## The law under comment

A flat silicon target receives Pb ions at 50 keV. Each ion makes an amorphous zone of projected area $A$, independently of the others, and the zones are placed at random. After a fluence $\Phi$ the mean amorphous fraction is

$$f=1-e^{-A\Phi},\qquad\text{so a fraction } f \text{ is reached at}\qquad \Phi=-\frac{\ln(1-f)}{A}.$$

For numbers, the model takes each zone as a sphere with an assumed radius $r$ of 3 nm. Its projected area $A=\pi r^2$ is 28.3 nm². The ion energy enters the model through this radius alone, and every number below belongs to the model.

## Before the derivations

**Comment 1. What is $f$ a fraction of?** It is a fraction of surface area. A surface point counts as amorphous if at least one zone lies beneath it, looking along the surface normal. Accordingly $A$ is the area of the zone's shadow on the surface, and $\Phi$ is the number of ions per unit surface area. If a fluence $\Phi_b$ is counted per unit area normal to the beam, and the beam is tilted by $\theta$ from the surface normal, then $\Phi=\Phi_b\cos\theta$.

**Comment 2. What happens at the edges?** Take a square of area $S$ and identify its opposite edges: a zone that leaves on one side re-enters on the other. Every point of the square is then equivalent to every other. The square is large enough that no zone meets its own image.

**Comment 3. Why does the chance of covering a point equal $A/S$?** Let $Z$ be the set of shadow points, measured from the ion's impact point $\mathbf c$. A surface point $\mathbf x$ is covered when $\mathbf x-\mathbf c$ lies in $Z$. Seen from $\mathbf x$, this means that $\mathbf c$ lies in the reflected set $\mathbf x-Z$. Reflection and translation preserve area, so the favourable impact points fill an area $A$. With $\mathbf c$ uniform over $S$, the chance is

$$q=\frac{A}{S}.$$

The step uses no circular symmetry, and the zone may be displaced sideways from its impact point.

## First derivation: the point that every ion misses

**Comment 4. Turn the question round.** Overlaps make it awkward to add up covered areas. A point that is still crystalline has a simpler description: every ion has missed it.

Let a fixed number $N=\Phi S$ of ions strike the square, with independent and uniform impact points. By Comment 3 one ion misses a chosen point with probability $1-A/S$. Independence turns the joint probability into a product:

$$P_{\text{miss}}=\left(1-\frac{A}{S}\right)^{N}.$$

**Comment 5. From one point to an area fraction.** Let $u(\mathbf x)=1$ if $\mathbf x$ is missed by all ions and $u(\mathbf x)=0$ otherwise. The crystalline fraction in one realisation is $\frac1S\int u(\mathbf x)\,d^2x$. Its mean is

$$1-f=\frac1S\int\langle u(\mathbf x)\rangle\,d^2x=P_{\text{miss}},$$

because $\langle u\rangle$ has the same value at every point. Neighbouring points are correlated, since one zone can cover both. The correlation does not affect this step, because the mean of a sum is the sum of the means whether or not the terms are independent.

**Comment 6. Where the exponential comes from.** Substitute $S=N/\Phi$ and let the square grow at fixed fluence:

$$1-f=\lim_{N\to\infty}\left(1-\frac{A\Phi}{N}\right)^{N}=e^{-A\Phi}.$$

To see the limit, take the logarithm:

$$N\ln\left(1-\frac{A\Phi}{N}\right)=-A\Phi-\frac12\,\frac{(A\Phi)^2}{N}-\dots$$

All terms after the first vanish as $N\to\infty$. Hence $f=1-e^{-A\Phi}$.

## Second derivation: the fresh area made by the next ion

**Comment 7. Follow the growth instead.** This route asks how much crystal the next ion removes. The ions form a memoryless stream. During a fluence increment $d\Phi$ the square receives one ion with probability $S\,d\Phi$, up to terms of higher order in $d\Phi$. The probability of two or more ions is itself of higher order. Each impact point is uniform and independent of the existing damage.

**Comment 8. Why is the mean fresh area $A(1-f)$?** Fix the existing pattern, however irregular, and call its crystalline region $K$, with area $C$. Let $\chi(\mathbf x-\mathbf c)$ be 1 inside the new zone's shadow and 0 outside. The fresh area, averaged over the impact point, is

$$\frac1S\int d^2c\int_K d^2x\,\chi(\mathbf x-\mathbf c)
=\frac1S\int_K d^2x\underbrace{\int d^2c\,\chi(\mathbf x-\mathbf c)}_{A}
=\frac{A\,C}{S}.$$

The result depends on the area of the crystalline region and not on its shape. It therefore makes no difference whether the remaining crystal is one connected piece or many slivers.

**Comment 9. Average over patterns, then integrate.** The fresh area is linear in $C$, so the average over all existing patterns replaces $C$ by $\langle C\rangle$. Multiplication by the probability of an impact gives

$$d\langle C\rangle=-(S\,d\Phi)\,\frac{A\langle C\rangle}{S}=-A\langle C\rangle\,d\Phi.$$

Events with two or more ions remove at most the area $S$, and their probability is of higher order, so they do not contribute to the derivative. With $\langle C\rangle=S(1-f)$,

$$\frac{df}{d\Phi}=A(1-f).$$

Separate the variables and start from a crystalline target, $f(0)=0$:

$$\int_0^f\frac{df'}{1-f'}=A\int_0^\Phi d\Phi'
\quad\Longrightarrow\quad -\ln(1-f)=A\Phi .$$

This is the fluence formula, and solving it for $f$ gives $f=1-e^{-A\Phi}$.

## What each route assumes

**Comment 10. Shared premises.**

- Each ion makes its zone amorphous at once and completely.
- An amorphous zone stays amorphous.
- The area of a new zone does not depend on the damage already present.
- Impact points are uniform over the surface and independent of one another.
- Opposite edges of the square are identified.

**Comment 11. Premises of the first route.** The number of ions is fixed, and the square grows without limit at constant $N/S$. The order of the impacts plays no part. On a finite square the fixed-number result is $(1-A/S)^N$. Since $\ln(1-q)<-q$ for $0<q<1$, this is smaller than $e^{-A\Phi}$, so a fixed ion number leaves less crystal on average.

**Comment 12. Premises of the second route.** The ions arrive as a memoryless stream, so their number on the square is Poisson distributed with mean $\Phi S$. No limit of large area is taken. The two routes can be reconciled on a finite square by averaging the first route's miss probability over this distribution:

$$\sum_{N=0}^{\infty}e^{-\Phi S}\frac{(\Phi S)^N}{N!}\left(1-\frac AS\right)^N
=e^{-\Phi S}\,e^{\Phi S(1-A/S)}=e^{-A\Phi}.$$

The second route also accepts another starting point. If a fraction $f_0$ is amorphous beforehand, the same differential equation gives $1-f=(1-f_0)e^{-A\Phi}$.

**Comment 13. A case small enough to solve by hand.** Take a ring of three cells and let each ion cover two adjacent cells. Let $\varphi$ be the mean number of ions per cell, so that $A\Phi$ becomes $2\varphi$. The first ion leaves one crystalline cell. Two of the three possible placements of a later ion cover that cell. With $P_3$ and $P_1$ the probabilities of three and of one crystalline cells,

$$\frac{dP_3}{d\varphi}=-3P_3,\qquad \frac{dP_1}{d\varphi}=3P_3-2P_1 .$$

Starting from $P_3=1$, the solutions are $P_3=e^{-3\varphi}$ and $P_1=3e^{-2\varphi}-3e^{-3\varphi}$. The mean crystalline fraction is

$$\frac{3P_3+P_1}{3}=e^{-2\varphi},$$

as the law requires, although the zones overlap strongly and the ring is tiny. For a fixed number $N$ of ions the same ring gives $(1/3)^N$, which is the first route's $(1-A/S)^N$ with $A/S=2/3$.

## Using the law

**Comment 14. Why is $A\Phi=1$ not full coverage?** The product $A\Phi$ is the mean number of zones above or below one another at a surface point. At $A\Phi=1$ the total shadow area equals the target area, but part of it falls on other shadows, and $f=1-1/e$. For the assumed radius the law gives:

| Target fraction $f$ | Mean number of zones per point, $A\Phi$ | Fluence $\Phi$ (cm⁻²) |
|---|---|---|
| 0.5 | 0.693 | 2.45 × 10¹² |
| 0.9 | 2.30 | 8.14 × 10¹² |
| 0.99 | 4.61 | 1.63 × 10¹³ |

Of all the shadow area supplied, the share lost to overlap is $1-f/(A\Phi)$. At $f$ = 0.9 this share is 0.609. Complete coverage, $f=1$, would need an infinite fluence, because $-\ln(1-f)$ diverges there.

**Comment 15. Which area belongs in the law if the zones differ in size?** Let each ion draw its zone at random, independently of where it lands. The chance that it covers a given point is then $\langle A\rangle/S$, and both derivations proceed with $\langle A\rangle$ in place of $A$. For circular shadows with mean radius $\bar r$ and standard deviation $\sigma_r$,

$$\langle A\rangle=\pi\langle r^2\rangle=\pi\left(\bar r^2+\sigma_r^2\right).$$

The mean area exceeds the area of a zone of mean radius. With $\bar r$ = 3 nm and an assumed $\sigma_r$ of 1 nm, it is larger by the factor 1.11, and the fluence for a given $f$ is smaller by the same factor. The other comments keep all radii equal.

**Comment 16. Is the area fraction also the volume fraction?** Not for spheres. Suppose that all spheres are centred at the same depth, and consider the layer of thickness $2r$ that contains them. A plane at distance $ur$ from the centres cuts each sphere in a disc of area $A(1-u^2)$. Both derivations apply to this plane with the disc area in place of $A$. Averaging over the layer gives the volume fraction

$$f_V=1-\int_0^1 e^{-A\Phi(1-u^2)}\,du .$$

The discs are smaller than the shadow for $u>0$, so $f_V<f$ at any nonzero fluence. When the area fraction is 0.9, the volume fraction in the layer is 0.721. At low fluence $f_V\approx\frac{2}{3}(A\Phi)$, where $\frac23$ is the ratio of a sphere's volume to that of its enclosing cylinder.

The volume fraction stays below the area fraction at every nonzero fluence, and the gap is still plain where the area fraction has nearly levelled off. Both fractions are plotted against $A\Phi$ for spheres of equal radius centred at the same depth, with $f_V$ taken over the layer of thickness $2r$. The vertical line marks the fluence at which $f$ = 0.9.

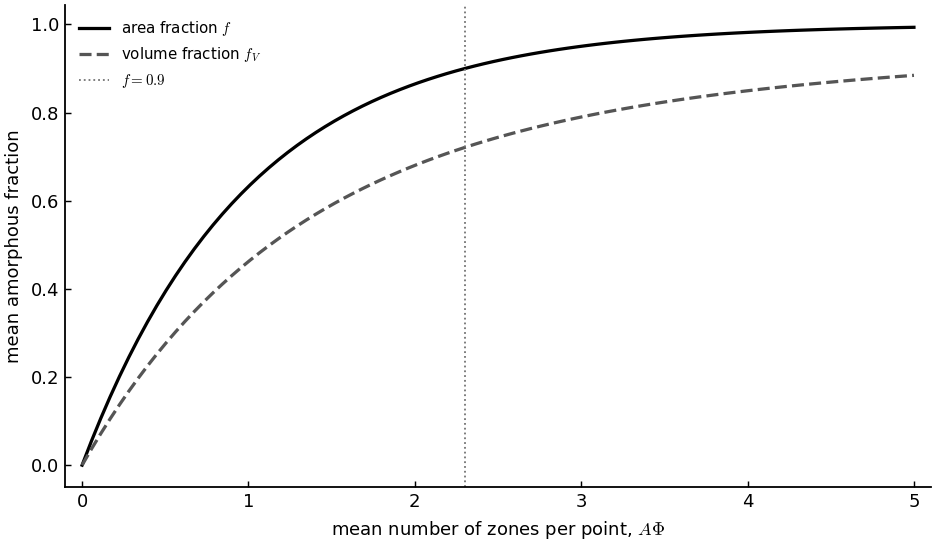

**Comment 17. How far can one sample stray from the mean?** Keep the Poisson stream and circular shadows. Two points separated by $s$ are both missed if no impact point lies in the union of two discs of radius $r$. The union has area $A(2-\lambda)$, where $A\lambda$ is the overlap of the discs, so

$$\langle u(\mathbf x)\,u(\mathbf x+\mathbf s)\rangle=e^{-A\Phi(2-\lambda)}.$$

Subtract the squared mean $(1-f)^2$ and integrate over the separation. With $t=s/2r$ the area element is $2\pi s\,ds=8\pi t\,r^2\,dt$, and the variance of the amorphous fraction is

$$\sigma_f^2=\frac{8\pi r^2}{S}\,(1-f)^2\int_0^1 t\left(e^{A\Phi\lambda(t)}-1\right)dt,$$

$$\lambda(t)=\frac2\pi\left(\arccos t-t\sqrt{1-t^2}\right).$$

The side of the square must be at least $4r$, so that two discs overlap through one image at most. For a square of side 100 nm at a mean fraction of 0.9, the standard deviation $\sigma_f$ is 0.0111. At fixed fluence it falls as the inverse of the side length.

**Comment 18. How does a fluence error reach $f$?** To first order, a small error $\delta\Phi$ gives

$$\delta f=A\,e^{-A\Phi}\,\delta\Phi=A\Phi\,e^{-A\Phi}\,\frac{\delta\Phi}{\Phi}.$$

The factor $xe^{-x}$, with $x=A\Phi$, has the derivative $(1-x)e^{-x}$. It rises up to $x=1$ and falls beyond. A given relative fluence error therefore shifts the fraction most at $f=1-1/e$. At $f$ = 0.9, a relative fluence error of 0.01 shifts $f$ by 0.00230.

An error in the radius acts through $A=\pi r^2$. At a fixed target fraction, $\Phi\propto r^{-2}$, so to first order $\delta\Phi/\Phi=-2\,\delta r/r$.

**Comment 19. From fluence to beam time.** Let the beam consist of singly charged Pb ions with a constant current density $J$ per unit surface area. The charge collected per unit area is $e\Phi=Jt$, where $e$ is the elementary charge. The time to reach the fraction $f$ is

$$t=-\frac{e\,\ln(1-f)}{JA}.$$

For $J$ = 0.001 A/m² and $f$ = 0.9, the model gives 13.0 s.